# Delay limit of integral height feedback on a stepped Si(111) surface

## Problem

A scanning tunnelling microscope scans a model Si(111) surface at constant current. The surface is a rising staircase of sharp steps with an assumed height $a$ = 0.3 nm, separated by level terraces of assumed width $w$ = 15 nm. Its mean slope is $m = a/w$. A point tip moves uphill at $v$ = 2000 nm/s and stays clear of the surface.

Let $z$ be the tip height, $h$ the surface height beneath it and $d_0$ the gap at the set current $I_0$. The height error is $\varepsilon = z - h - d_0$, negative when the tip is too close. Take the current to be

$$I = I_0 \exp(-2\kappa\varepsilon), \qquad \kappa = \frac{\sqrt{2m_e\phi}}{\hbar},$$

where $m_e$ is the electron mass. For the model's barrier height $\phi$, use the compiled work function of polycrystalline Si, 4.82 eV (Tran 2019).

The controller integrates the logarithm of the current ratio with gain $K > 0$. The electronics and the scanner together act as a pure delay, assumed to be $T$ = 0.05 ms:

$$\frac{dz}{dt} = \frac{K}{2\kappa}\ln\frac{I(t-T)}{I_0}.$$

1. Find the gains for which the loop is stable.
2. Replace the staircase by a smooth ramp of slope $m$. Find the steady height error and current at $K$ = 5000 s⁻¹, and the lower bound on the size of the error over all stable gains.
3. Find what the result means for the staircase itself.
4. Find the scan speeds at which the mean error can be held within $\delta$ = 1 pm.

## Solution

### 1. Stable gains

Since $\ln(I/I_0) = -2\kappa\varepsilon$, the controller obeys $\dot z = -K\varepsilon(t-T)$. Subtracting $\dot h$ gives

$$\dot\varepsilon(t) = -K\varepsilon(t-T) - \dot h(t). \tag{1}$$

On a level surface, the trial solution $\varepsilon \propto e^{st}$ requires $s + Ke^{-sT} = 0$. By the stability theorem for linear delay equations with constant coefficients, every disturbance decays if and only if all roots have negative real parts. Put $g = KT$ and $sT = \xi + i\eta$. The real and imaginary parts are

$$\xi = -g\,e^{-\xi}\cos\eta, \qquad \eta = g\,e^{-\xi}\sin\eta. \tag{2}$$

**For $g < \pi/2$**, suppose a root had $\xi \ge 0$. The second equation gives $|\eta| \le g < \pi/2$, so $\cos\eta > 0$. The first then gives $\xi < 0$, a contradiction. The loop is stable.

**For $g = \pi/2$**, the pair $\xi = 0$, $\eta = \pm\pi/2$ solves (2). The tip oscillates without decay at a period of $4T$.

**For $g > \pi/2$**, rewrite (2) as

$$\xi = -\eta\cot\eta, \qquad g = \frac{\eta}{\sin\eta}\exp(-\eta\cot\eta).$$

As $\eta$ runs from $\pi/2$ to $\pi$, $\xi$ is positive and $g$ runs continuously from $\pi/2$ to infinity. Each such gain therefore has a growing solution.

The stability condition is

$$K < K_c = \frac{\pi}{2T}. \tag{3}$$

Here $K_c$ = 3.14 × 10⁴ s⁻¹, and the oscillation at this limit has the frequency $1/(4T)$ = 5 kHz. The given gain has $KT$ = 0.25 and is stable.

### 2. Error on a ramp

The slope is $m$ = 0.3 nm / 15 nm = 0.020, so the surface rises beneath the tip at $\dot h = vm$ = 40 nm/s. Equation (1) then has the constant solution

$$\varepsilon_\infty = -\frac{vm}{K}. \tag{4}$$

Any other solution differs from it by a solution for the level surface, which decays when (3) holds. The steady error is thus

$|\varepsilon_\infty|$ = (40 nm/s) / (5000 s⁻¹) = 8 pm,

with the tip too close. With $\kappa$ = 11.2 nm⁻¹, the current settles at $I/I_0 = \exp(2\kappa vm/K)$ = 1.20.

At the lateral position $x = vt$, the recorded height is $z = d_0 + m(x - v/K)$. The trace has the correct slope but is shifted in the scan direction by $v/K$ = 0.400 nm.

Combining (3) and (4) gives, for every stable gain,

$$\boxed{\;|\varepsilon_\infty| = \frac{vm}{K} > \frac{2vmT}{\pi}\;} \tag{5}$$

For this model the bound is $(2/\pi)$ × (40 nm/s) × (0.05 ms) = 1.27 pm.

### 3. Error on the staircase

The tip meets a step once in each period $\tau = w/v$ = 7.50 ms. The forcing in (1) is periodic, so a stable loop settles to a periodic error, and $z$ rises by $a$ per period. Integrating $\dot z = -K\varepsilon(t-T)$ over one period gives

$$a = -K\tau\langle\varepsilon\rangle, \qquad \langle\varepsilon\rangle = -\frac{av}{Kw} = -\frac{vm}{K},$$

where the brackets denote the time average. Equations (4) and (5) therefore hold for the **mean** error on the staircase.

The tip height is the integral of a bounded signal and is continuous. At each edge the error consequently jumps by $-a$, whatever the gain, and the model current is multiplied by $\exp(2\kappa a)$ = 850.

### 4. Scan speed

The requirement $|\langle\varepsilon\rangle| \le \delta$ and condition (3) give

$$v \le \frac{K\delta}{m} < \frac{\pi\delta}{2mT}.$$

At the given gain, the speed may be at most (5000 s⁻¹) × (1 pm) / 0.020 = 250 nm/s. Raising the gain towards $K_c$ raises this limit towards 1571 nm/s. The given speed of 2000 nm/s exceeds that value, so no stable gain meets the tolerance. Meeting it at this speed requires a delay shorter than $\pi\delta/(2vm)$ = 0.0393 ms.

The plot below shows the size of the mean error, $vm/K$, against the gain for three scan speeds at $m$ = 0.020 and $T$ = 0.05 ms; the lines apply only to the left of $K_c$, where the loop is stable. At 250 nm/s the error falls to the tolerance $\delta$ at the given gain, while at 1571 nm/s it does so only at $K_c$. At the given speed of 2000 nm/s it is still 1.27 pm when the loop loses stability.

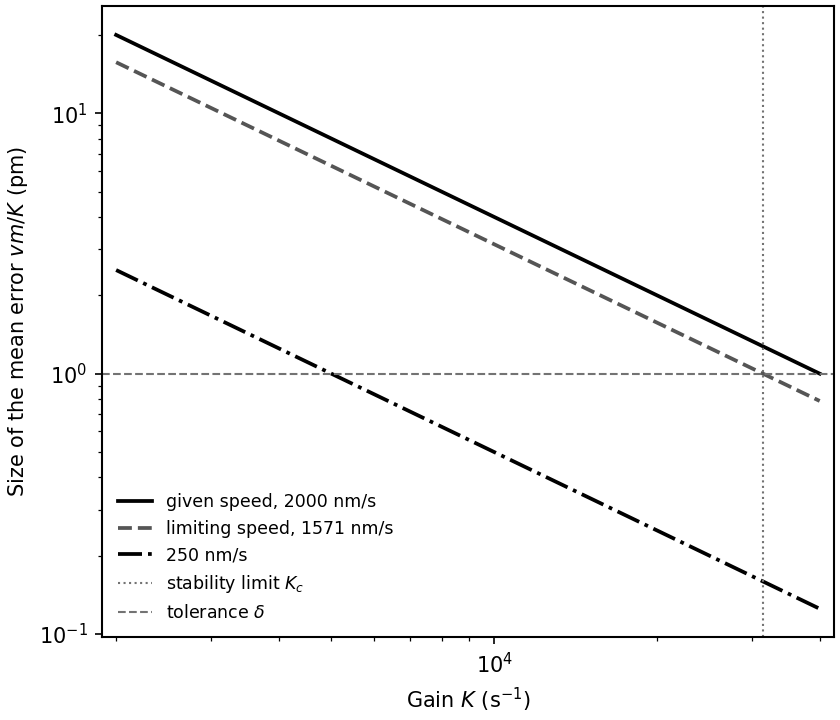

